# Which way, and how far, does a spacer lean when its mandrel is removed?

**Question.** I'm working through quadruple patterning, at the step where a thin second spacer is released from its oxide mandrel. While the mandrel is in place, suppose it pushes the spacer face outward with a uniform pressure $p$ and drags the same face upward with a uniform shear traction $\tau$. The other face is free. The spacer has height $H$ and thickness $w$, and it stands on a layer that doesn't move. When the mandrel is etched away, does the tip move into the vacated core or away from it? How large is the movement, and what does it do to the gaps between neighbouring spacers? I'd like steps that I can work through myself.

## Answer

The tip moves toward the vacated core by

$$\boxed{\;\delta=\frac{3pH^4}{2E'w^3}+\frac{2\tau H^3}{E'w^2},\qquad E'=\frac{E}{1-\nu^2}\;}$$

where $E$ is Young's modulus and $\nu$ Poisson's ratio of the spacer. The seven problems below build this up and then apply it.

**Axes.** Let $z$ point up from the base at $z=0$ to the tip at $z=H$. Let $x$ point from the core through the spacer, with the midline at $x=0$, the mandrel-side face at $x=-w/2$ and the free face at $x=+w/2$. The line runs along $y$, and forces and moments are counted per unit length of line.

**Signs.** Positive $p$ pushes the spacer toward $+x$, and positive $\tau$ pulls its face toward $+z$. The displacement $u(z)$ of the midline is positive toward the core, which is the $-x$ direction, and it is measured from the position just before release.

**Premises.**

- The spacer is a uniform, isotropic, linear elastic strip, and the release adds no strain along $y$.
- Cross-sections stay plane and normal to the midline, and $\sigma_{xx}$ is dropped from the stress–strain law.
- The base neither shifts nor rotates during the release.
- Rotations are small, and equilibrium is written on the undeformed shape.
- The etch leaves the dimensions and the built-in strain of the spacer unchanged, and afterwards both faces are free of traction.

---

## Problem 1: What load does the release apply?

The spacer may carry a built-in stress from its deposition. Find the load that produces the displacement $u$, and show whether the built-in stress has to be added to it.

**Solution.** Compare two equilibrium states. Before release, the mandrel-side face carries the traction

$$(t_x,t_z)=(p,\tau).$$

After release it carries $(0,0)$. Equilibrium is linear in the stresses, so the difference between the two states is itself an equilibrium state, with the face traction

$$(\Delta t_x,\Delta t_z)=(0,0)-(p,\tau)=(-p,-\tau).$$

The stress in each state is the elastic modulus times the total strain minus the built-in strain. The built-in strain is the same in both states, so it cancels when they are subtracted. What remains is an ordinary elastic strip, free of built-in stress, with a fixed base and the traction $(-p,-\tau)$ on one face.

The release therefore acts like a pull of strength $p$ toward the core together with a downward drag of strength $\tau$ on the core-side face. Built-in stress affects the lean through the values of $p$ and $\tau$, and it isn't added a second time.

---

## Problem 2: What bending moment does this load produce?

Cut the spacer at height $z$. Find the moment that the release load on the upper piece exerts about the midline of the cut, and the axial force there.

**Solution.** Count a moment as positive if it turns the upper piece toward the core. An element of face between heights $s$ and $s+ds$ carries two forces:

- The force $p\,ds$ toward the core acts at a height $s-z$ above the cut. Its moment is $p(s-z)\,ds$.
- The force $\tau\,ds$ downward acts at a distance $w/2$ from the midline, on the core side. It pulls the core side down, so it also turns the piece toward the core. Its moment is $\tau(w/2)\,ds$.

Adding the elements from the cut to the tip gives

$$M(z)=\int_z^H\left[p(s-z)+\frac{\tau w}{2}\right]ds=\frac{p(H-z)^2}{2}+\frac{\tau w(H-z)}{2}.$$

Both terms have the same sign. The upward shear of the mandrel had stretched the core-side face relative to the midline, and its loss lets that side shorten.

The downward forces also add up to an axial compression $\tau(H-z)$. It shortens the midline at the rate $\tau(H-z)/(E'w)$, with the modulus $E'$ found in Problem 3, so the tip sinks by

$$\int_0^H\frac{\tau(H-z)}{E'w}\,dz=\frac{\tau H^2}{2E'w}.$$

With equilibrium written on the undeformed shape, the axial force has no lever arm about the midline and makes no contribution to $M$.

---

## Problem 3: How stiff is the spacer in bending?

Relate $M$ to the curvature $u''$, and express the tip displacement as an integral over $M$.

**Solution.** First take the stress–strain law. With $\sigma_{xx}$ dropped and no added strain along the line,

$$0=\varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{zz}}{E}\quad\Rightarrow\quad\sigma_{yy}=\nu\sigma_{zz}.$$

The vertical strain is then

$$\varepsilon_{zz}=\frac{\sigma_{zz}-\nu\sigma_{yy}}{E}=\frac{1-\nu^2}{E}\,\sigma_{zz},$$

so $\sigma_{zz}=E'\varepsilon_{zz}$ with $E'=E/(1-\nu^2)$.

Next take the geometry. A section that stays normal to the midline turns by the angle $u'$ toward the core. A point at $x$ thereby rises by $x\,u'$, so bending contributes the strain

$$\varepsilon_{zz}=x\,u''.$$

For $u''>0$ the core side, $x<0$, is compressed. The moment of the stresses is

$$M=\int_{-w/2}^{w/2}E'u''x^2\,dx=B\,u'',\qquad B=\frac{E'w^3}{12}.$$

A uniform axial strain adds nothing here, because $\int x\,dx$ vanishes over the section.

Last comes the tip displacement. The fixed base gives $u(0)=u'(0)=0$. Integration by parts yields

$$\int_0^H(H-z)\,u''\,dz=\Big[(H-z)u'\Big]_0^H+\int_0^Hu'\,dz=u(H),$$

and therefore

$$\delta=u(H)=\frac1B\int_0^H(H-z)\,M(z)\,dz.$$

The factor $H-z$ is the lever arm: curvature near the base is carried up over the full height of the spacer.

---

## Problem 4: How much lean comes from the pressure?

Set $\tau=0$. Find the tip displacement and the shape of the spacer.

**Solution.** With $M=p(H-z)^2/2$,

$$\delta_p=\frac{p}{2B}\int_0^H(H-z)^3\,dz=\frac{pH^4}{8B}=\frac{3pH^4}{2E'w^3}.$$

Integrating $u''=M/B$ twice from the base gives the shape

$$u_p(z)=\frac{p\,z^2\,(6H^2-4Hz+z^2)}{24B}.$$

At the tip the bracket equals $3H^2$, which returns $pH^4/(8B)$. At half height the displacement is $17/48$ of its tip value.

---

## Problem 5: How much lean comes from the shear?

Set $p=0$. Find the tip displacement and the shape, then combine the two loads. Is there a shear that holds the tip in place?

**Solution.** With $M=\tau w(H-z)/2$,

$$\delta_\tau=\frac{\tau w}{2B}\int_0^H(H-z)^2\,dz=\frac{\tau wH^3}{6B}=\frac{2\tau H^3}{E'w^2}.$$

The shape is

$$u_\tau(z)=\frac{\tau w\,z^2\,(3H-z)}{12B},$$

with $5/16$ of the tip value at half height. The problem is linear, so the two loads add:

$$\delta=\delta_p+\delta_\tau=\frac{3pH^4}{2E'w^3}+\frac{2\tau H^3}{E'w^2}.$$

This is the boxed result. The two parts stand in the ratio

$$\frac{\delta_\tau}{\delta_p}=\frac{4}{3}\,\frac{\tau}{p}\,\frac{w}{H}.$$

At equal tractions, a spacer taller than $4w/3$ leans more from the pressure than from the shear. The shear needs the half-thickness $w/2$ as its lever arm, while the pressure works with the height.

For positive $p$ and $\tau$ the tip moves toward the core. If the mandrel had dragged the face downward instead, $\tau$ would be negative, and the tip would stay in place for

$$\tau=-\frac{3pH}{4w}.$$

The spacer isn't straight in that case. Inserting this shear into $u_p+u_\tau$ gives

$$u(z)=\frac{p\,z^2(H-z)(3H-2z)}{48B},$$

which is positive between base and tip when $p>0$. The spacer bows toward the core while its tip sits at its old position.

---

## Problem 6: Which part of the face matters most?

Let the tractions vary with height, $p(s)$ and $\tau(s)$. Find the weight of each height in the tip displacement, and use it to check the uniform result by a second route.

**Solution.** Use Betti's reciprocal theorem for linear elastic bodies: the work of load 1 through the displacements of load 2 equals the work of load 2 through the displacements of load 1.

Take a force $P$ at the tip, directed toward the core, as load 2. Its moment is $P(H-s)$, and two integrations from the fixed base give

$$v(s)=\frac{P\,s^2(3H-s)}{6B},\qquad v'(s)=\frac{P}{B}\left(Hs-\frac{s^2}{2}\right).$$

Load 1 is the release load. Its horizontal part $p\,ds$ works through $v$. Its downward part $\tau\,ds$ works through the downward displacement of the core-side face, which is $(w/2)\,v'$ by the geometry of Problem 3. Hence

$$P\,\delta=\int_0^H\left[p(s)\,v(s)+\frac{w}{2}\,\tau(s)\,v'(s)\right]ds,$$

and, after division by $P$,

$$\delta=\frac1B\int_0^H\left[p(s)\,\frac{s^2(3H-s)}{6}+\tau(s)\,\frac w2\left(Hs-\frac{s^2}{2}\right)\right]ds.$$

For uniform tractions the integral gives $pH^4/(8B)+\tau wH^3/(6B)$, in agreement with Problems 4 and 5.

Both weights grow from zero at the base to their largest value at the tip. Under uniform tractions, the upper half of the face supplies $41/48$ of the pressure part and $11/16$ of the shear part. A traction confined to the foot of the spacer therefore causes less lean than the same traction over an equal length near the tip.

---

## Problem 7: The second spacer in quadruple patterning

An oxide mandrel carries a second spacer on each side, and the pattern repeats along $x$. Each spacer is 40 nm tall and 8 nm thick, and every gap is 12 nm wide before release.

Treat this as a model system with these assumed parameters: spacer modulus $E=$ 150 GPa, Poisson's ratio $\nu=$ 0.25, pressure $p=$ 5 MPa and shear $\tau=$ 15 MPa. Both faces of every mandrel carry the same tractions in mirror image.

1. Find the lean of each spacer.
2. Find the gaps at tip height after release.
3. Find the lean if the spacers are 1 nm thinner, with the same tractions.
4. Find the greatest height for which neighbouring gaps differ by no more than 1 nm at the tip, with the same thickness and tractions.

**Solution to part 1.** The plane-strain modulus is

$$E'=\frac{E}{1-\nu^2}=160\ \text{GPa}.$$

The formulas of Problems 4 and 5 then give:

| Quantity | Formula | Value |
|---|---|---|
| Lean from pressure | $3pH^4/(2E'w^3)$ | 0.234 nm |
| Lean from shear | $2\tau H^3/(E'w^2)$ | 0.188 nm |
| Total lean at the tip | $\delta_p+\delta_\tau$ | 0.422 nm |
| Displacement at half height | $\tfrac{17}{48}\delta_p+\tfrac{5}{16}\delta_\tau$ | 0.142 nm |

The pressure supplies the larger part, although the assumed shear traction is larger than the assumed pressure. The ratio $\delta_\tau/\delta_p=4\tau w/(3pH)$ shows why: the slender shape reduces the effect of the shear by the factor $w/H$.

The small-rotation premise can be checked from the slope at the tip,

$$u'(H)=\frac1B\int_0^HM\,dz=\frac{2pH^3}{E'w^3}+\frac{3\tau H^2}{E'w^2}=0.0148.$$

This is below $1/50$.

**Solution to part 2.** The two spacers of one mandrel lean toward each other, so the vacated core gap loses $\delta$ from each side. The gap next to it lies between spacers of two neighbouring mandrels. Each of them leans away from that gap, which gains $\delta$ from each side. With the initial gap $g$,

$$g_\text{core}=g-2\delta=11.2\ \text{nm},\qquad g_\text{outer}=g+2\delta=12.8\ \text{nm}.$$

Their difference is

$$g_\text{outer}-g_\text{core}=4\delta=1.69\ \text{nm}.$$

The sum of the two gaps is unchanged, so the repeat distance of the pattern stays the same while the gaps alternate between narrow and wide. 

**Solution to part 3.** At fixed tractions, the pressure part grows as $w^{-3}$ and the shear part as $w^{-2}$. With the thickness reduced to 7 nm,

$$\delta=0.595\ \text{nm},$$

which is 1.41 times the lean found in part 1.

**Solution to part 4.** The allowed lean is a quarter of the allowed difference, $\delta_\text{max}=$ 0.250 nm. Write the new height as $\xi H$, where $H$ is the original height. The pressure part scales as $\xi^4$ and the shear part as $\xi^3$, so the limiting height satisfies

$$\delta_p\,\xi^4+\delta_\tau\,\xi^3=\delta_\text{max}.$$

The left side increases with $\xi$ for $\xi>0$, so there is one positive root:

$$\xi=0.862,\qquad \xi H=34.5\ \text{nm}.$$

In this model, spacers up to that height keep the difference between neighbouring gaps within the stated limit. These figures rest on the assumed modulus, Poisson's ratio and tractions. At fixed geometry and Poisson's ratio, the lean is proportional to the tractions when both are scaled together, and inversely proportional to $E$.

The total lean climbs steeply with height and reaches the allowed value at 34.5 nm, while the pressure part overtakes the shear part at 32 nm. The curves show $\delta$ and its two parts against the spacer height $H$, with $w=$ 8 nm, $E=$ 150 GPa, $\nu=$ 0.25, $p=$ 5 MPa and $\tau=$ 15 MPa held fixed.

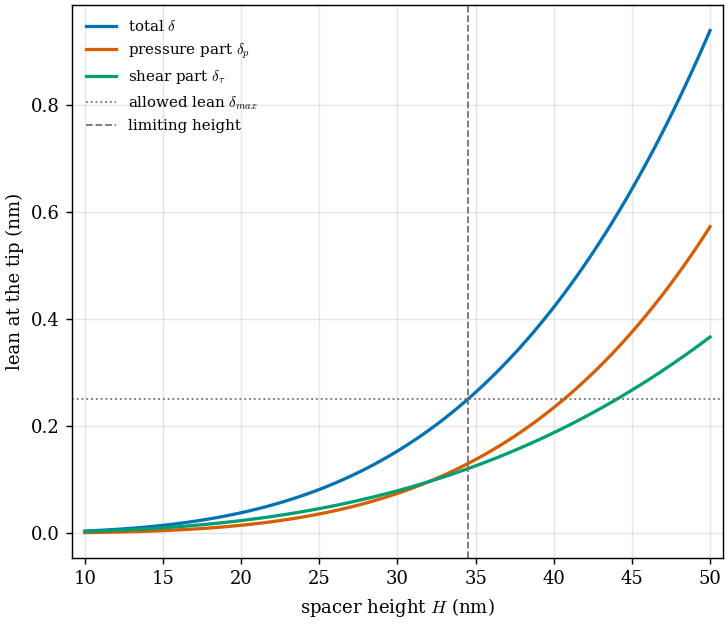

